## Etch per cycle from halogen coverage: the smallest model

### The halogen balance

A cycle has two steps. In the modification step a halogen-bearing gas covers the surface until the coverage stops changing with exposure time. This is what *saturated* means here. In the removal step no halogen is supplied, and metal atoms leave as volatile halides. Let

- $N_X$ be the number of halogen atoms per area at the start of the removal step,
- $x$ the number of halogen atoms consumed per removed metal atom,
- $R$ the number of metal atoms removed per area,
- $n_M$ the number density of metal atoms in the solid.

All areas are projected areas of a flat surface. Halogen atoms are conserved, so

$$N_X = xR + N_{\rm rest},\qquad N_{\rm rest}\ge 0,$$

where $N_{\rm rest}$ counts the halogen atoms that remain on the surface or leave without removing metal. If the other elements of the solid are removed in proportion to the metal, the film recedes by $h=R/n_M$ per cycle. Hence

$$h\le h_{\max}=\frac{N_X}{x\,n_M},$$

with equality if and only if $N_{\rm rest}=0$. The coverage alone therefore fixes a ceiling. If $N_{\rm rest}$ is known as well, the balance gives $h=(N_X-N_{\rm rest})/(x\,n_M)$ itself.

### One zirconium atom with four sites

Take ZrO$_2$ that is fluorinated by HF and loses ZrF$_4$, so that $x=4$. The model surface has $\sigma$ reactive Zr atoms per area. Each carries four sites, and each site holds either OH or F. The reactions are

$$\mathrm{ZrO_2+2H_2O\to Zr(OH)_4},\qquad \mathrm{Zr(OH)_4+4HF\to ZrF_4+4H_2O},$$

with the sum $\mathrm{ZrO_2+4HF\to ZrF_4+2H_2O}$. Both oxygen atoms of the oxide unit thus leave as water, as the conversion from $R$ to $h$ requires.

The model has three premises:

1. In the modification step every site equilibrates with ideal gases HF and H$_2$O at fixed partial pressures. The free energy $\Delta g$ of replacing one OH by F, with both gases at the same standard pressure, does not depend on the other sites.
2. In the removal step each Zr atom with four F atoms leaves as ZrF$_4$. All other Zr atoms stay, and F does not move between Zr atoms.
3. Each removed Zr atom is replaced in the reactive layer by one from the oxide below, which carries no F and becomes Zr(OH)$_4$ in the next modification step.

The statistical weight of F relative to OH on one site is

$$z=\frac{p_{\rm HF}}{p_{\rm H_2O}}\,e^{-\Delta g/k_BT}.$$

One Zr atom has $2^4=16$ configurations, and $\binom4n$ of them contain $n$ fluorine atoms. Its partition function is

$$\Xi=\sum_{n=0}^{4}\binom4n z^n=(1+z)^4 .$$

The mean number of fluorine atoms follows by differentiation:

$$\langle n\rangle=z\frac{d\ln\Xi}{dz}=\frac{4z}{1+z}=4\theta,\qquad \theta=\frac{z}{1+z}.$$

The probability of a complete ZrF$_4$ unit is $P_4=z^4/\Xi=\theta^4$. The coverage, the ceiling and the etch per cycle are therefore

$$N_F=4\sigma\theta,\qquad h_{\max}=\frac{N_F}{4n_M}=\frac{\sigma\theta}{n_M},\qquad h=\frac{\sigma\theta^4}{n_M}.$$

Their ratio is

$$\frac{h}{h_{\max}}=\theta^3=\left(\frac{z}{1+z}\right)^3 .$$

It is below one for every finite $z$ and tends to one as $z\to\infty$. A surface can be saturated in time and still be incompletely fluorinated, because $\theta<1$ at finite $z$.

The absolute gap $h_{\max}-h=(\sigma/n_M)(\theta-\theta^4)$ vanishes at $\theta=0$ and $\theta=1$. Its derivative is zero at $\theta_*=4^{-1/3}$, or 0.630, where the gap has its maximum $\tfrac34\theta_*\sigma/n_M$.

### Numbers

Let the temperature be 550 K. The assumed model parameters are $\Delta g=$ −0.10 eV, $\sigma=$ 8 nm$^{-2}$ and $n_M=$ 28 nm$^{-3}$. The results below belong to this model. A fully fluorinated layer would give $\sigma/n_M=$ 0.286 nm per cycle.

| $p_{\rm HF}/p_{\rm H_2O}$ | $\theta$ | $N_F$ (nm$^{-2}$) | $h_{\max}$ (nm) | $h$ (nm) | $h/h_{\max}$ |
|---|---|---|---|---|---|
| 0.1 | 0.452 | 14.5 | 0.129 | 0.0119 | 0.0923 |
| 1 | 0.892 | 28.5 | 0.255 | 0.181 | 0.709 |
| 10 | 0.988 | 31.6 | 0.282 | 0.272 | 0.964 |
| 100 | 0.999 | 32.0 | 0.285 | 0.284 | 0.996 |

To reach a chosen fraction $f$ of the ceiling, set $\theta^3=f$. Then

$$z_f=\frac{1}{f^{-1/3}-1},\qquad \left(\frac{p_{\rm HF}}{p_{\rm H_2O}}\right)_f=z_f\,e^{\Delta g/k_BT}.$$

For $f=$ 0.99 this requires $z_f=$ 298 and a pressure ratio of 36.1.

### Coverage and uptake in repeated cycles

After removal, the fluorine left on the surface is

$$N_{\rm rest}=\sigma\sum_{n=0}^{3}nP_n=4\sigma(\theta-\theta^4).$$

The next modification step restores the equilibrium coverage $N_F=4\sigma\theta$. From the second cycle on, the net uptake per cycle is therefore

$$\Delta N_F=N_F-N_{\rm rest}=4\sigma\theta^4,\qquad h=\frac{\Delta N_F}{4n_M}.$$

The same quotient thus gives a ceiling when the full coverage is inserted, and the etch per cycle itself when the net uptake of a repeated cycle is inserted. At equal pressures of HF and H$_2$O the coverage is 28.5 nm$^{-2}$, while the net uptake is 20.2 nm$^{-2}$. In a first cycle that starts without fluorine, the uptake equals the full coverage $N_F$, and the quotient is again the ceiling.

### Sharing fluorine among several zirconium atoms

The gap arises because fluorine is stranded on incomplete units. To show this, replace premise 2. Let $m$ Zr atoms form a pool within which F and OH exchange places during removal. Removal continues until the pool has too few F atoms for another ZrF$_4$. A pool that starts with $n$ fluorine atoms then loses $\lfloor n/4\rfloor$ Zr atoms and keeps $n\bmod 4$ fluorine atoms.

The remainder can be written as

$$n\bmod4=\frac32-\frac{(-1)^n}{2}-\cos\frac{n\pi}{2}-\sin\frac{n\pi}{2},$$

which gives 0, 1, 2, 3 for $n=0,1,2,3$ and has period 4. The $4m$ sites are occupied independently at the start of removal, so $\langle s^n\rangle=(1-\theta+s\theta)^{4m}$ for any number $s$. Use $s=-1$ and $s=i$, and define $\rho$ and $\varphi$ by

$$\rho e^{i\varphi}=1-\theta+i\theta,\qquad 0\le\varphi\le\pi/2.$$

The mean remainder is

$$L_m=\frac32-\frac{(1-2\theta)^{4m}}{2}-\rho^{4m}\left[\cos(4m\varphi)+\sin(4m\varphi)\right],$$

and the etch per cycle is

$$h_m=\frac{\sigma}{n_M}\left(\theta-\frac{L_m}{4m}\right).$$

For $m=1$ this reduces to $h_1=\sigma\theta^4/n_M$, the result of the single-atom model. At equal pressures of HF and H$_2$O the parameters above give:

| Pool size $m$ | $h_m$ (nm) | $h_m/h_{\max}$ |
|---|---|---|
| 1 | 0.181 | 0.709 |
| 2 | 0.200 | 0.785 |
| 10 | 0.244 | 0.958 |

### Comparison with the general statement

At most three fluorine atoms remain in a pool, so $0\le L_m\le3$ and

$$\frac{N_F}{4n_M}-\frac{3\sigma}{4m\,n_M}\le h_m\le\frac{N_F}{4n_M}.$$

The right-hand inequality is the general bound with $x=4$. The left-hand one shows that the bound is approached at every coverage as $m\to\infty$. Complete fluorination is thus sufficient for equality in the single-atom model, while unlimited sharing leads to equality at partial coverage as well. In both cases the reason is the one given by the balance: the stranded fluorine per area, $N_{\rm rest}=\sigma L_m/m$, goes to zero.

The etch per cycle $h_m$ is plotted for three pool sizes, together with its ceiling $h_{\max}$, against the pressure ratio $p_{\rm HF}/p_{\rm H_2O}$ at 550 K, with $\Delta g=$ −0.10 eV, $\sigma=$ 8 nm$^{-2}$ and $n_M=$ 28 nm$^{-3}$. Larger pools bring the etch per cycle closer to the ceiling at partial coverage. At high pressure ratios all the curves merge near the full-layer value of 0.286 nm.

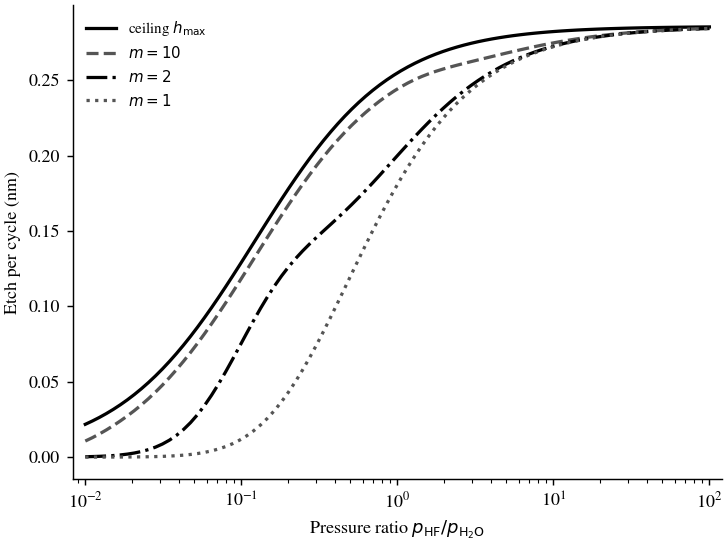

### Problem

Return to $m=1$. Let the free energy of a Zr atom with four F atoms be lowered by an additional $\varepsilon>0$, with all other configurations unchanged. Find $h/h_{\max}$ and evaluate it for an assumed $\varepsilon=$ 0.20 eV at $p_{\rm HF}/p_{\rm H_2O}=$ 0.1.

**Solution.** Put $\Lambda=e^{\varepsilon/k_BT}$. The partition function becomes $\Xi=(1+z)^4+(\Lambda-1)z^4$. Hence

$$P_4=\frac{\Lambda z^4}{\Xi},\qquad \langle n\rangle=\frac{4z(1+z)^3+4(\Lambda-1)z^4}{\Xi},$$

$$\frac{h}{h_{\max}}=\frac{4P_4}{\langle n\rangle}=\frac{\Lambda z^3}{(1+z)^3+(\Lambda-1)z^3}.$$

The ratio is 0.874, compared with 0.0923 for $\varepsilon=0$. The mean site occupation rises from 0.452 to 0.856. The ratio exceeds the cube of this new occupation, 0.626, so the gain is due to the grouping of fluorine into complete units as well as to the higher coverage.